## Which way does the O K signal move?

A parallel beam of 200 keV electrons crosses an Al₂O₃ film. A spectrometer accepts scattering angles up to $\beta$ = 10 mrad and records the energy loss $E$ = 600 eV, above the O K edge. Change one condition at a time: the aperture, the beam energy or the loss. Does the K-shell signal rise or fall, and by what factor?

### The tool

Treat the oxygen K shell as two independent hydrogenic 1s electrons with an assumed effective charge $Z_s$ = 7.7 and an assumed edge energy of 530 eV. Scattering is taken in the first Born approximation with the unretarded Coulomb interaction. Here $R$ is the Rydberg energy, $a_0$ the Bohr radius, $m$ the electron rest mass, $v$ the beam speed and $\hbar q$ the momentum transfer. Define

$$Q=\left(\frac{qa_0}{Z_s}\right)^2,\qquad w=\frac{E}{Z_s^2R},\qquad k_H^2=w-1 .$$

For $w>1$ the generalized oscillator strength (GOS) per unit energy is

$$\frac{df}{dE}=\frac{256\,E\,(Q+k_H^2/3+1/3)\,e^{-2b/k_H}}{Z_s^4R^2\,[(Q-k_H^2+1)^2+4k_H^2]^3\,(1-e^{-2\pi/k_H})},$$

where $\tan b=2k_H/(Q-k_H^2+1)$ and $0<b<\pi$.

**Pause.** Can this form be used at 600 eV?

No: $Z_s^2R$ is 807 eV, so $k_H^2$ is negative. Hydrogenic strength below $Z_s^2R$ belongs to discrete levels $E_n=Z_s^2R(1-1/n^2)$. The model spreads each level's strength over the spacing $dE_n/dn=2Z_s^2R/n^3$ and lets $n$ vary continuously. With $\kappa=1/n=\sqrt{1-w}$, the scaled GOS $g=Z_s^2R\,df/dE$ becomes

$$g=\frac{256\,w\,(Q+w/3)}{[(Q-w)^2+4Q]^3}\left[\frac{Q+(1-\kappa)^2}{Q+(1+\kappa)^2}\right]^{1/\kappa}\qquad(w<1).$$

The two forms join at $w=1$. The model uses the lower one between the assumed edge and $Z_s^2R$.

The cross section per oxygen atom is

$$\frac{d\sigma}{dE}=4\pi a_0^2\,\frac{R}{E}\,\frac{2R}{mv^2}\int_{Q_-}^{Q_+}\frac{df}{dE}\,d\ln Q .$$

If $k_0$ and $k_1$ are the relativistic wave numbers before and after the loss, momentum conservation gives

$$Q_-=\frac{a_0^2}{Z_s^2}(k_0-k_1)^2,\qquad Q_+=Q_-+\frac{4a_0^2}{Z_s^2}k_0k_1\sin^2\frac{\beta}{2}.$$

### Reading the Bethe surface

The Bethe surface is $df/dE$ plotted over $E$ and $\ln Q$. The cross section integrates a strip of it at fixed $E$.

**Pause.** At the starting loss, does the GOS rise or fall along the strip?

For $w<1$,

$$\frac{d\ln g}{dQ}=\frac{1}{Q+w/3}-\frac{3-1/\kappa}{Q+(1-\kappa)^2}-\frac{3+1/\kappa}{Q+(1+\kappa)^2}.$$

Here $\kappa$ = 0.5062, which exceeds 1/2. Then $3-1/\kappa>1$ and $(1-\kappa)^2<w/3$, so the second term outweighs the first. The GOS therefore falls with $Q$.

High above the edge the surface has a ridge instead. A free electron at rest would take up $E=\hbar^2q^2/2m$, which means $Q=w$. At $w=10$ the hydrogenic maximum lies at $Q$ = 9.16, within ten percent of that line.

### A formula for quick predictions

At small $Q$, replace $g(Q)$ by $g(0)$; this is the dipole estimate. For small angles and $E$ much less than the beam energy, $Q_+/Q_-\approx1+\beta^2/\theta_E^2$, so

$$\frac{d\sigma}{dE}\propto\frac{g(0)}{E\,v^2}\,\ln\!\left(1+\frac{\beta^2}{\theta_E^2}\right),\qquad \theta_E=\frac{E}{\gamma mv^2},$$

with $\gamma$ the Lorentz factor. At the start $\theta_E$ = 1.75 mrad.

The full integral gives $d\sigma/dE$ = 1.28 × 10⁻²³ cm²/eV. To turn this into a signal, use the compiled corundum lattice constants $a$ = 4.7589 Å and $c$ = 12.991 Å (Lallet 2009). The hexagonal cell has volume $\sqrt3a^2c/2$ and holds 18 oxygen atoms. For a film 30 nm thick and single scattering, the model's probability per electron is 2.71 × 10⁻⁶ per eV. At fixed thickness it changes by the same factor as $d\sigma/dE$.

### Change 1: double the aperture

**Predict.** The aperture goes from 10 to 20 mrad. Its solid angle grows about fourfold. Does the signal?

The integrand is positive, so the signal rises. The angle enters through a logarithm, and the dipole estimate gives a factor of 1.39. Since the GOS falls with $Q$, the added outer part of the strip is weaker than this estimate assumes.

**Calculate.** The full integral gives a factor of 1.34: a rise, smaller than the dipole estimate.

### Change 2: raise the beam energy

**Predict.** Return to 10 mrad and raise the beam energy from 200 to 300 keV. Two effects compete:

- The factor $1/v^2$ falls, to 0.802 of its former value.
- The angle $\theta_E$ shrinks to 1.23 mrad, so the logarithm grows.

Which wins? For $\beta\gg\theta_E$ the logarithm changes by a small fraction, and $1/v^2$ prevails. For $\beta\ll\theta_E$ the logarithm becomes $\beta^2/\theta_E^2$, so the signal varies as $\gamma^2v^2$ and rises. The sign depends on the aperture.

At 10 mrad the dipole estimate gives a factor of 0.959, a fall.

**Calculate.** The full integral gives 0.953.

**Pause.** Repeat the same voltage change with the aperture held at 2 mrad. What is the sign now?

The signal rises: the dipole estimate is 1.24 and the full integral gives 1.24. In the dipole estimate the two effects balance at $\beta$ = 6.55 mrad.

The ratio of the signal at 300 keV to that at 200 keV is plotted against the aperture $\beta$, with the loss held at 600 eV. Both curves fall through 1 as the aperture widens, so the same voltage change turns from a gain into a loss. At wide apertures the full integral lies below the dipole estimate.

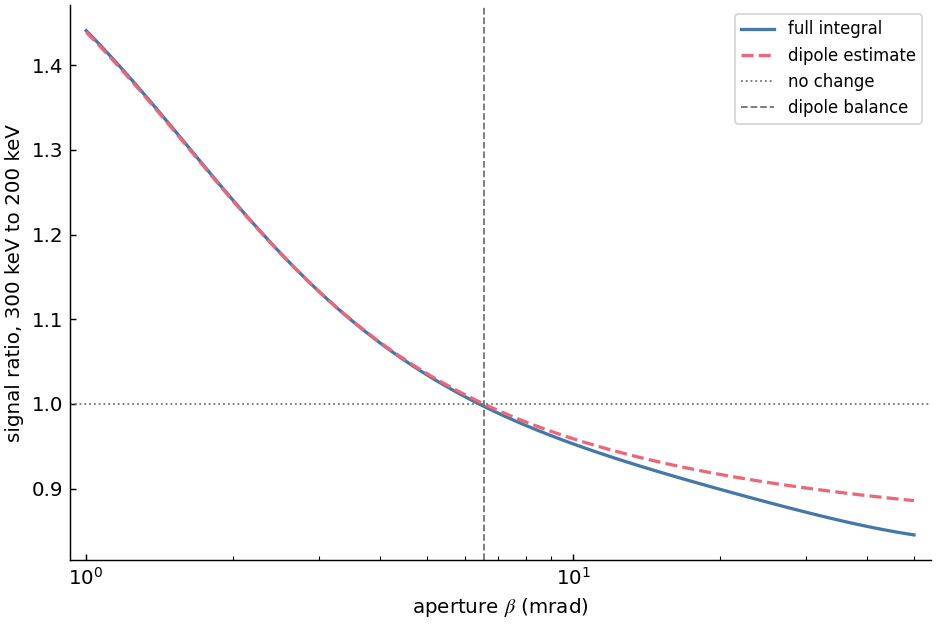

### Change 3: move to a higher loss

**Predict.** Keep 200 keV and 10 mrad, but record at 1000 eV. Now $w>1$, so the continuum form applies. Three factors act:

| Factor | New value / old value |
|---|---:|
| $1/E$ | 0.600 |
| $g(0)$ | 0.257 |
| logarithm | 0.724 |

All three lower the signal, and their product is 0.112.

Will the full integral lie above or below this product? At the new loss the GOS at $Q_+$ is 1.06 times its value at $Q=0$, whereas at the old loss it fell along the strip. The dipole estimate therefore exaggerates the drop.

**Calculate.** The full integral gives a factor of 0.117, above the product as predicted.

### Check your predictions

Each row compares two settings that differ in one condition.

| Change | Held fixed | Sign | Dipole factor | Full factor |
|---|---|:---:|---:|---:|
| Aperture 10 → 20 mrad | 200 keV, 600 eV | + | 1.39 | 1.34 |
| Beam 200 → 300 keV | 10 mrad, 600 eV | − | 0.959 | 0.953 |
| Beam 200 → 300 keV | 2 mrad, 600 eV | + | 1.24 | 1.24 |
| Loss 600 → 1000 eV | 200 keV, 10 mrad | − | 0.112 | 0.117 |

These factors belong to the hydrogenic model with the assumed $Z_s$. The aperture sets how much of the Bethe surface is collected, the beam energy shifts both limits and rescales the prefactor, and the loss selects a different strip.